## The Ducastelle–Cyrot-Lackmann node theorem

**Student:** A few shared moments are supposed to force the energy difference of two structures to oscillate as the band fills. But a few moments don't determine a density of states. How can they force anything?

**Lecturer:** They set a least number of oscillations. Take three premises.

1. Structures A and B have densities of states $n_A(E)$ and $n_B(E)$, per atom and with both spins counted. These are non-negative integrable functions, without delta peaks, that vanish outside a common finite interval $[E_-,E_+]$.
2. Independent electrons fill them at zero temperature, and the densities do not change with filling.
3. With moments $\mu_k=\int E^k n(E)\,dE$, and $\Delta$ meaning A minus B, we have $\Delta\mu_0=\dots=\Delta\mu_{m-1}=0$ and $\Delta\mu_m\neq0$ for some $m\ge3$. The zero of energy is the common band centre, so $\mu_1=0$.

The number of states below $E$, and the bond energy of $N$ electrons per atom, are

$$C(E)=\int_{E_-}^{E}n(x)\,dx,\qquad U(N)=\int_{E_-}^{E_F}x\,n(x)\,dx,\qquad C(E_F)=N. \tag{1}$$

If the Fermi energy $E_F$ lies in a gap, every choice within the gap gives the same $U$. We call A favoured when $\Delta U<0$. For the empty and the full band, $\Delta U(0)=0$ and $\Delta U(\mu_0)=\Delta\mu_1=0$.

A function changes sign at least $s$ times if it is alternately positive and negative at $s+1$ successive points. The theorem states that **$\Delta U(N)$ changes sign at least $m-2$ times for $0<N<\mu_0$.**

### Equal Fermi energy

**Student:** I object already. At equal $N$ the two structures have different Fermi energies. The moments are linear in $n$, but $U(N)$ is not.

**Lecturer:** That is why we begin with a quantity that is linear in $n$, the grand potential at Fermi energy $E$:

$$\Omega(E)=\int_{E_-}^{E}(x-E)\,n(x)\,dx=U\big(C(E)\big)-E\,C(E). \tag{2}$$

Write $x-E=-\int_x^E dy$ and exchange the order of integration. This gives $\Omega(E)=-\int_{E_-}^E C(y)\,dy$. Since $C$ is continuous, $\Omega$ has the continuous derivative

$$\Omega'(E)=-C(E). \tag{3}$$

At $E_-$ both $\Delta C$ and $\Delta\Omega$ vanish, because the integrals are empty. At $E_+$ they vanish too, because $\Delta C=\Delta\mu_0$ and $\Delta\Omega=\Delta\mu_1-E_+\Delta\mu_0$ there. We can therefore integrate by parts twice over $[E_-,E_+]$ without boundary terms. For any integer $k\ge0$,

$$\int E^k\,\Delta\Omega\,dE=\frac{1}{k+1}\int E^{k+1}\,\Delta C\,dE=-\frac{\Delta\mu_{k+2}}{(k+1)(k+2)}. \tag{4}$$

By premise 3 the right side is zero for $k=0,\dots,m-3$. So $\Delta\Omega$ is orthogonal to every polynomial of degree $m-3$ or less.

**Student:** The zero function is orthogonal to everything, and it never changes sign.

**Lecturer:** For $k=m-2$ the right side of (4) is not zero, which excludes that case. Now suppose $\Delta\Omega$ changed sign just $s$ times, with $s\le m-3$. Then there would be points $e_1<\dots<e_s$ that cut the interval into pieces on which $\Delta\Omega$ is alternately non-negative and non-positive. Form

$$P(E)=\prod_{i=1}^{s}(E-e_i), \tag{5}$$

with $P=1$ if $s=0$. This polynomial flips sign at the same points, so the product $P\,\Delta\Omega$ never takes both signs. The product is continuous and not identically zero, so its integral cannot vanish. Yet $P$ has degree at most $m-3$, and (4) makes that integral vanish. The contradiction shows that $\Delta\Omega$ changes sign at least $m-2$ times.

### Equal electron number

**Student:** That is a theorem about the wrong function. To get from $\Delta\Omega$ to $\Delta U$, don't you have to expand in the difference of the Fermi energies? The higher orders could remove a pair of nodes.

**Lecturer:** We need no expansion, because we can choose fillings at which the two Fermi energies coincide. We have $m-1$ successive points at which $\Delta\Omega$ alternates in sign. Around each, take the largest open interval on which $\Delta\Omega$ is nonzero, and call it a lobe. The lobes are disjoint, and $\Delta\Omega$ vanishes at both ends of each.

By Rolle's theorem, lobe $j$ contains a point $E_j$ where $\Delta\Omega'=0$. By (3), this means

$$C_A(E_j)=C_B(E_j)\equiv N_j .$$

At the filling $N_j$, then, $E_j$ is a Fermi energy of both structures. Subtract (2) for B from (2) for A. The terms $E_jN_j$ cancel and leave

$$\Delta U(N_j)=\Delta\Omega(E_j). \tag{6}$$

**Student:** The signs carry over, but the fillings might come in a different order, or coincide.

**Lecturer:** Since $n\ge0$, the count $C$ never decreases, so $E_1<E_2<\dots$ implies $N_1\le N_2\le\dots$. Neighbouring fillings cannot coincide, because (6) gives $\Delta U$ opposite signs at them. None can be $0$ or $\mu_0$, where $\Delta U$ vanishes. Thus $\Delta U$ alternates in sign at $m-1$ increasing fillings inside the band, and it changes sign at least $m-2$ times. That proves the theorem.

### Which structure is favoured

**Student:** Counting nodes doesn't tell me who wins.

**Lecturer:** For that, add a premise: $\Delta U$ has the minimum number of sign changes, $m-2$. Equation (6) transfers every alternating sequence of signs from $\Delta\Omega$ to $\Delta U$. Hence $\Delta\Omega$ also has $m-2$ sign changes, with the signs in the same order.

Build $P$ as in (5), now with $s=m-2$. Its leading term is $E^{m-2}$, and the lower powers contribute nothing by (4), so

$$\int P\,\Delta\Omega\,dE=-\frac{\Delta\mu_m}{m(m-1)}. \tag{7}$$

The integrand never takes both signs, and $P>0$ above the last node. In the range of fillings next to the full band, $\Delta U$ therefore has the sign of $-\Delta\mu_m$. The signs alternate from there downwards:

- For $m=3$, the structure with the lower $\mu_3$ is favoured below the node and loses above it.
- For $m=4$, the structure with the smaller $\mu_4$ is favoured between the two nodes and loses on either side.

If both densities are even in $E$, the highest $N$ states carry the energy $-U(N)$. With $\mu_1=0$ this gives $U(\mu_0-N)=U(N)$, and the middle range for $m=4$ is centred on half filling.

**Student:** None of this mentions where the atoms are. How would triangles of atoms come in?

**Lecturer:** Take a tight-binding Hamiltonian $H$ with orthonormal orbitals and zero on-site energy. Then $\mu_k$ is twice the trace of $H^k$ per atom. Written out, that trace is a sum over closed walks of $k$ hops, each weighted by the product of its hopping integrals.

A closed walk of three hops is a triangle. With one orbital per atom and negative hopping integrals, each triangle lowers $\mu_3$, while a structure without triangles has $\mu_3=0$. At equal $\mu_2$, and with a single node, triangles are thus favoured at low filling and disfavoured at high filling.

### Bcc against fcc across the 4d series

**Student:** Then try bcc against fcc. Why should any of their moments agree?

**Lecturer:** We model the 4d series by raising $N$ through a fixed band of five d orbitals per atom. Both lattices then have $\mu_0=10$ and $\mu_1=0$. We impose equal $\mu_2$ by scaling the hopping in each lattice to the same assumed width $w=\sqrt{\mu_2/\mu_0}$ of 2 eV.

The hopping along a bond $\mathbf R$ is a real symmetric $5\times5$ matrix $T(\mathbf R)=T(-\mathbf R)$. Its eigenvalues are $dd\sigma$, $dd\pi$ and $dd\delta$, for angular momentum $0$, $\pm1$ and $\pm2$ about the bond. We assume the ratios −6 : 4 : −1 for them, and a decay as $R^{-q}$ with the assumed exponent $q$ = 5. We also assume that hopping reaches the 12 nearest neighbours in fcc, and the 8 nearest and 6 next-nearest in bcc.

The two-hop walks from the origin to a site $\mathbf R$ sum to $M(\mathbf R)=\sum_{\mathbf R'}T(\mathbf R')\,T(\mathbf R-\mathbf R')$. Closing them with zero, one or two further hops gives

$$\mu_2=2\operatorname{tr}M(\mathbf 0),\qquad \mu_3=2\sum_{\mathbf R}\operatorname{tr}\big[M(\mathbf R)T(\mathbf R)\big],\qquad \mu_4=2\sum_{\mathbf R}\operatorname{tr}\big[M(\mathbf R)M(\mathbf R)^{\mathsf T}\big].$$

The reduced moments $\gamma_k=\mu_k/(\mu_0w^k)$ come out as follows.

| Lattice | $\gamma_3$ | $\gamma_4$ |
|---|---|---|
| bcc | -0.2323 | 1.6825 |
| fcc | -0.2399 | 1.8270 |

For each lattice we assume the density $n(E)=(10/w)\,\rho(E/w)$, with

$$\rho(x)=\frac{\sqrt{4b^2-(x-a)^2}}{2\pi\,\big[1+ax+(b^2-1)x^2\big]},\qquad a=\gamma_3,\qquad b^2=\gamma_4-\gamma_3^2-1, \tag{8}$$

for $|x-a|\le2b$, and $\rho=0$ elsewhere. For the parameters used here the denominator is positive on that interval, and numerical integration returns the moments $1,0,1,\gamma_3,\gamma_4$. The higher moments are fixed by the assumed form, and the energies below belong to this model.

**Student:** The third moments differ. So $m=3$, and you are promised a single sign change, whatever $\mu_4$ does.

**Lecturer:** Correct. So we also compute a control, in which the bcc density keeps its $\gamma_4$ but takes the $\gamma_3$ of fcc. That pair has $m=4$ and must change sign at least twice. With A as bcc and B as fcc, equations (1) and (8) give:

| $N$ | $\Delta U$ (meV per atom), $m=3$ | Control (meV per atom), $m=4$ |
|---|---|---|
| 1 | 124 | 118 |
| 2 | 59 | 49 |
| 3 | -51 | -63 |
| 4 | -132 | -140 |
| 5 | -144 | -145 |
| 6 | -83 | -74 |
| 7 | 27 | 43 |
| 8 | 131 | 152 |
| 9 | 157 | 173 |

For the $m=3$ pair, the two Fermi energies coincide at a filling of 4.66 electrons per atom. There $\Delta\Omega$ and $\Delta U$ both equal -149 meV, as (6) requires.

As the common Fermi energy $E$ sweeps through the bands at fixed $w$ = 2 eV, the difference $\Delta\Omega$ from (2) and (8) passes through three lobes of alternating sign, both for the $m=3$ pair and for the control. At the extremum of each lobe the two structures hold the same number of electrons, so its height is also $\Delta U$ at that filling. The vertical line marks the minimum of the $m=3$ curve, where $N$ = 4.66.

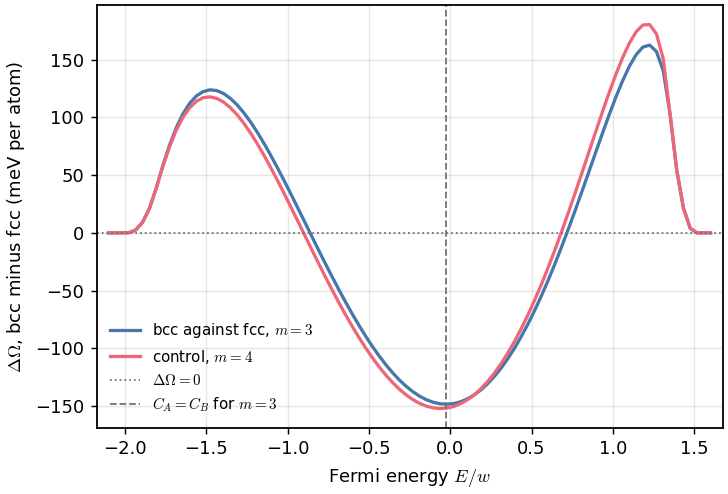

Both columns change sign between $N=2$ and $3$, and again between $N=6$ and $7$. The $m=3$ pair thus exceeds its lower bound, so the single-node sign rule does not apply to it. The control shows the two sign changes that the theorem demands. Removing the difference in $\mu_3$ leaves all nine signs unchanged. In this model it is therefore the smaller $\mu_4$ of bcc that favours it around half filling, with fcc favoured on either side.